\section*{Setting, conventions, result}

A photon lifts a carbon $1s$ electron into the empty states of a crystal. The photoelectron, $\varepsilon$ above the K threshold, can lose energy to a plasmon of the valence electrons. Sought: the damping $\gamma=-\mathrm{Im}\,\Sigma$ of its wave and the lengths that follow.

Model and conventions:
\begin{itemize}
\item Hartree atomic units, $\hbar=m=e=4\pi\epsilon_0=1$; time factor $e^{-iEt}$.
\item The valence electrons are a uniform gas of density $n$ at zero temperature, with a neutralising background. Then $k_F=(3\pi^2 n)^{1/3}$, $E_F=k_F^2/2$ and $w_p=\sqrt{4\pi n}$.
\item Band gap and core hole are left out. The threshold is put at $E_F$, so that $E=k^2/2=E_F+\varepsilon$ with $\varepsilon>0$.
\item The real part of $\Sigma$ is taken as a constant and absorbed in the zero of energy.
\item The plasmon pole is flat: every mode with $q<q_c$ has energy $w_p$, and no mode exists for $q>q_c$.
\end{itemize}

With
\begin{equation}
p=\sqrt{k^2-2w_p},\qquad q_{\min}=k-p,\qquad q_{\max}=\min(q_c,\,k+p),
\label{kin}
\end{equation}
the result is
\begin{equation}
\mathrm{Im}\,\Sigma=-\frac{w_p}{2k}\ln\frac{q_{\max}}{q_{\min}}
\qquad (E>E_F+w_p,\ q_c>q_{\min}),
\label{res}
\end{equation}
and $\mathrm{Im}\,\Sigma=0$ for $E_F<E<E_F+w_p$ or $q_c\le q_{\min}$. The amplitude decay length $L$ and the inelastic mean free path $\lambda$ are
\begin{equation}
L=\frac{k}{|\mathrm{Im}\,\Sigma|},\qquad \lambda=\frac{k}{2|\mathrm{Im}\,\Sigma|}=\frac{L}{2}.
\label{len}
\end{equation}

\section*{Route A: self-energy in momentum space}

\paragraph{Screened interaction.} Let $v_q=4\pi/q^2$ and $W=v_q/\epsilon$. Free charges respond with $\epsilon(\omega)=1-w_p^2/\omega^2$. Hence, in time-ordered form with $\eta\to0^+$,
\begin{equation}
W-v_q=v_q\,\frac{w_p^2}{\omega^2-w_p^2}
=\frac{v_q w_p}{2}\left[\frac{1}{\omega-w_p+i\eta}-\frac{1}{\omega+w_p-i\eta}\right]
\label{W}
\end{equation}
for $q<q_c$, and $W-v_q=0$ for $q>q_c$.

\paragraph{Frequency integral.} To first order in $W$, $\Sigma=iGW$. The part with the bare $v_q$ is the Fock exchange energy, which is real. The rest is
\begin{equation}
\Sigma_c(k,E)=i\int\!\frac{d^3q}{(2\pi)^3}\int\!\frac{d\omega}{2\pi}\,
G_0(\mathbf k-\mathbf q,E-\omega)\,(W-v_q).
\end{equation}
Write $e'=|\mathbf k-\mathbf q|^2/2$.

For an empty state, $e'>E_F$,
\begin{equation}
G_0=\frac{1}{E-\omega-e'+i\eta}
\end{equation}
has its pole in the upper half plane. The integrand falls as $|\omega|^{-3}$, so the contour may be closed below, where it encloses the pole at $w_p-i\eta$. The factor $i(-2\pi i)/2\pi=1$ leaves
\begin{equation}
\frac{v_q w_p}{2}\,\frac{1}{E-w_p-e'+i\eta}.
\label{empty}
\end{equation}

For an occupied state, $e'<E_F$, the pole of $G_0$ lies below. Closing above gives
\begin{equation}
\frac{v_q w_p}{2}\,\frac{1}{E+w_p-e'-i\eta}.
\end{equation}
Since $E>E_F>e'$, this denominator is positive and contributes no imaginary part.

\paragraph{Imaginary part.} From \eqref{empty} and $\mathrm{Im}\,(x+i\eta)^{-1}=-\pi\delta(x)$,
\begin{equation}
\mathrm{Im}\,\Sigma=-\frac{\pi w_p}{2}\int_{q<q_c}\!\frac{d^3q}{(2\pi)^3}\,v_q\,
\theta(e'-E_F)\,\delta(E-w_p-e').
\label{golden}
\end{equation}
The delta function sets $e'=E-w_p$, so the step function becomes $\theta(E-w_p-E_F)$. This is the threshold.

With $\mu$ the cosine between $\mathbf k$ and $\mathbf q$,
\begin{equation}
E-w_p-e'=kq\mu-\tfrac12q^2-w_p,\qquad
\frac{d^3q}{(2\pi)^3}v_q\to\frac{dq\,d\mu}{\pi}.
\end{equation}
The $\mu$ integral gives $1/(kq)$ if $q^2/2+w_p\le kq$, that is $k-p\le q\le k+p$, and zero otherwise. Therefore
\begin{equation}
\mathrm{Im}\,\Sigma=-\frac{w_p}{2k}\int_{q_{\min}}^{q_{\max}}\frac{dq}{q},
\end{equation}
which is \eqref{res}.

\paragraph{Amplitude decay.} At fixed real $E$ the wave number $\kappa$ in the gas obeys $\kappa^2/2-i\gamma=k^2/2$. To first order in $\gamma/k^2$,
\begin{equation}
\kappa=\sqrt{k^2+2i\gamma}\simeq k+\frac{i\gamma}{k}.
\label{kappa}
\end{equation}
So $|e^{i\kappa x}|=e^{-\gamma x/k}$ and $L=k/\gamma$. The intensity falls as $e^{-2x/L}$, hence $\lambda=L/2$.

\section*{Route B: plasma oscillators and flux loss in real space}

No dielectric function and no diagram is used here. The gas is quantised as a set of oscillators, the one-plasmon channel is eliminated, and the lost flux is counted.

\paragraph{Oscillators.} Displace the gas by a longitudinal field $\mathbf u$; then $\delta n=-n\nabla\!\cdot\mathbf u$. Let $\rho_{\mathbf q}=\int\delta n\,e^{-i\mathbf q\cdot\mathbf r}d^3r$ in a volume $\Omega$. Kinetic plus Coulomb energy is
\begin{equation}
H_{\rm pl}=\frac{1}{2\Omega}\sum_{q<q_c}\left[\frac{|\dot\rho_{\mathbf q}|^2}{nq^2}+v_q|\rho_{\mathbf q}|^2\right].
\end{equation}
Each mode has the squared frequency $nq^2v_q=4\pi n=w_p^2$. In the ground state the potential energy is half of the zero-point energy $w_p/2$:
\begin{equation}
\frac{v_q}{2\Omega}\langle|\rho_{\mathbf q}|^2\rangle=\frac{w_p}{4}
\quad\Rightarrow\quad
\langle|\rho_{\mathbf q}|^2\rangle=\frac{\Omega w_p}{2v_q}.
\end{equation}

\paragraph{Coupling.} The photoelectron feels the potential $\Omega^{-1}\sum_{\mathbf q}v_q\rho_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. In terms of plasmon operators this is $\sum_{\mathbf q}g_q(b_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+\mathrm{h.c.})$, with
\begin{equation}
g_q^2=\frac{v_q^2}{\Omega^2}\langle|\rho_{\mathbf q}|^2\rangle=\frac{v_qw_p}{2\Omega}.
\label{g}
\end{equation}

\paragraph{Two channels.} Keep states with no plasmon, amplitude $\phi(\mathbf r)$, and with one, amplitudes $\chi_{\mathbf q}(\mathbf r)$. Energies are counted from the ground state of the gas:
\begin{align}
\left(E+\tfrac12\nabla^2\right)\phi&=\sum_{\mathbf q}g_qe^{i\mathbf q\cdot\mathbf r}\chi_{\mathbf q},\\
\left(E-w_p+\tfrac12\nabla^2\right)\chi_{\mathbf q}&=P\,g_qe^{-i\mathbf q\cdot\mathbf r}\phi .
\end{align}
$P$ projects on wave vectors above $k_F$, because the states below are filled. Solving the second line with outgoing waves and inserting it in the first gives a nonlocal potential, with $\mathbf s=\mathbf r-\mathbf r'$:
\begin{equation}
\Sigma(s)=\frac{w_p}{2}\,v_c(s)\,G_>(s),\qquad
v_c(s)=\int_{q<q_c}\!\frac{d^3q}{(2\pi)^3}\,v_q\,e^{i\mathbf q\cdot\mathbf s}
=\frac{2}{\pi s}\int_0^{q_c}\!\frac{\sin qs}{q}\,dq .
\label{sigs}
\end{equation}

\paragraph{Green function.} The projected function is
\begin{equation}
G_>(s)=\int_{k'>k_F}\!\frac{d^3k'}{(2\pi)^3}\,\frac{e^{i\mathbf k'\cdot\mathbf s}}{E-w_p-k'^2/2+i\eta}.
\end{equation}
\begin{itemize}
\item $E-w_p<E_F$: every denominator is negative, $G_>$ is real, and no flux is lost.
\item $E-w_p>E_F$: the projection removes a real function from the free outgoing $-e^{ips}/(2\pi s)$. Hence $\mathrm{Im}\,G_>=-\sin(ps)/(2\pi s)$.
\end{itemize}

\paragraph{Radial integral.} On a plane wave $e^{i\mathbf k\cdot\mathbf r}$ the potential acts as the number $\Sigma_k=\int d^3s\,e^{-i\mathbf k\cdot\mathbf s}\Sigma(s)$. The angular average of the exponential is $\sin(ks)/(ks)$, so
\begin{equation}
\mathrm{Im}\,\Sigma_k=-\frac{2w_p}{\pi k}\int_0^{q_c}\!\frac{dq}{q}
\int_0^\infty\!ds\,\frac{\sin ks\,\sin ps\,\sin qs}{s}\,e^{-\eta s},
\label{triple}
\end{equation}
where $\eta\to0^+$ makes the integrals converge absolutely. Use $\sin ks\sin ps=\frac12[\cos(k-p)s-\cos(k+p)s]$ and
\begin{equation}
\int_0^\infty\!\frac{\sin qs\,\cos as}{s}\,e^{-\eta s}ds
=\frac12\left[\arctan\frac{q+a}{\eta}+\arctan\frac{q-a}{\eta}\right]
\to\frac{\pi}{2}\,\theta(q-a).
\label{arct}
\end{equation}
The inner integral of \eqref{triple} is thus $\pi/4$ for $k-p<q<k+p$ and zero outside: the three wave vectors must close a triangle. What remains is
\begin{equation}
\mathrm{Im}\,\Sigma_k=-\frac{2w_p}{\pi k}\cdot\frac{\pi}{4}\int_{q_{\min}}^{q_{\max}}\frac{dq}{q}
=-\frac{w_p}{2k}\ln\frac{q_{\max}}{q_{\min}} .
\end{equation}

\paragraph{Flux.} With $\mathbf j=\mathrm{Im}(\phi^*\nabla\phi)$, the equation for $\phi$ gives
\begin{equation}
\nabla\!\cdot\mathbf j=2\,\mathrm{Im}(\phi^*\Sigma\phi)=-2\gamma|\phi|^2 .
\end{equation}
To lowest order in $\gamma/k^2$, $j=k|\phi|^2$. Hence $dj/dx=-(2\gamma/k)j$ and $\lambda=k/(2\gamma)$. Since $|\phi|$ is proportional to the square root of $j$, it decays over $L=2\lambda$. Route A reached the same pair of lengths from the amplitude.

\section*{The onset}

From \eqref{kin}, $dq_{\min}/dk=1-k/p<0$: the smallest allowed momentum transfer falls as the electron gets faster. Among open energies it is largest at the onset, where
\begin{equation}
k_{\rm on}=\sqrt{k_F^2+2w_p},\qquad p=k_F,\qquad q_{\min}=k_{\rm on}-k_F .
\end{equation}
If $q_c>k_{\rm on}-k_F$, damping sets in at $\varepsilon=w_p$ with a finite step. If $q_c$ is smaller, it sets in later, where $q_{\min}=q_c$.

\section*{Numbers for a model C K edge}

Assumed: valence density $n=700$ nm$^{-3}$ and cutoff $q_c=15$ nm$^{-1}$. The numbers below belong to this model. It has $w_p=31.1$ eV and $E_F=28.7$ eV. At the onset $q_{\min}=12.2$ nm$^{-1}$, below $q_c$, so damping starts at $\varepsilon=w_p$ with a step of $\gamma=1.56$ eV.

At $\varepsilon=10$, $20$ and $30$ eV the plasmon channel is closed and $\gamma=0$. Above the onset:

\begin{center}
\begin{tabular}{ccccc}
$\varepsilon$ (eV) & $q_{\min}$ (nm$^{-1}$) & $\gamma$ (eV) & $\lambda$ (nm) & $L$ (nm)\\
\hline
40 & 11.0 & 2.12 & 0.762 & 1.52\\
50 & 10.1 & 2.56 & 0.676 & 1.35\\
60 & 9.35 & 2.87 & 0.640 & 1.28
\end{tabular}
\end{center}

In the table $\gamma$ grows and $\lambda$ shrinks with energy. In each row $q_{\max}=q_c$, since $k+p$ is larger.

With the cutoff $q_c=15$ nm$^{-1}$ the damping jumps to a finite value at $\varepsilon=w_p$, whereas with a smaller one, $q_c=10$ nm$^{-1}$, it rises continuously from zero, starting only at $\varepsilon=51.1$ eV. The figure shows $\gamma$ against $\varepsilon$ for both cutoffs at the same density, $n=700$ nm$^{-3}$.

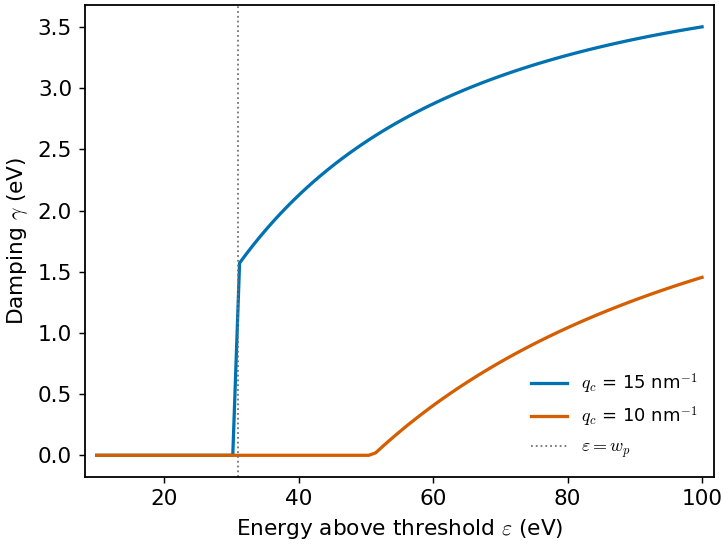

Near-edge structure contains waves that run to a neighbour at distance $R$ and back. Their amplitude carries the factor
\begin{equation}
|e^{2i\kappa R}|=e^{-2R/L}=e^{-R/\lambda}.
\end{equation}
For an assumed $R=0.25$ nm this is $0.720$ at $40$ eV and $0.677$ at $60$ eV. Below the onset it is 1.

\section*{What each route assumes}

\paragraph{Both.} A uniform gas at zero temperature, a free-electron photoelectron, one flat pole cut off at $q_c$, and first order in $\gamma/k^2$ for the lengths. Electron--hole pairs are absent from the loss spectrum, so the zero below the onset is a consequence of the single pole.

\paragraph{Route A.}
\begin{itemize}
\item The response $1-w_p^2/\omega^2$ holds for all $q<q_c$.
\item $\Sigma=iGW$ without vertex corrections, with the non-interacting $G_0$.
\item $\Sigma$ is evaluated at $E=k^2/2$.
\end{itemize}

\paragraph{Route B.}
\begin{itemize}
\item The density modes are independent harmonic oscillators, initially in their ground state.
\item The photoelectron is distinguishable from the gas, except that filled states are barred by $P$.
\item At most one plasmon is present at a time.
\end{itemize}

The strength of the coupling has two separate origins: the residue of $1/\epsilon$ in \eqref{W}, and the zero-point motion in \eqref{g}. Both give $v_qw_p/2$ per mode, apart from the volume.

\paragraph{Giving up the flat pole.} Let the pole disperse, with $w_q>w_p$ for $q>0$, and replace $w_p^2/(\omega^2-w_p^2)$ in \eqref{W} by $w_p^2/(\omega^2-w_q^2)$. The weight $w_p/2$ becomes $w_p^2/(2w_q)$, and the steps of Route A give
\begin{equation}
\mathrm{Im}\,\Sigma=-\frac{w_p^2}{2k}\int\frac{dq}{q\,w_q},
\end{equation}
taken over those $q<q_c$ with $w_q\le kq-q^2/2$ and $w_q<E-E_F$. The first condition excludes a neighbourhood of $q=0$, so the second puts the onset above $E_F+w_p$. For $w_q=w_p$ the integral returns \eqref{res}.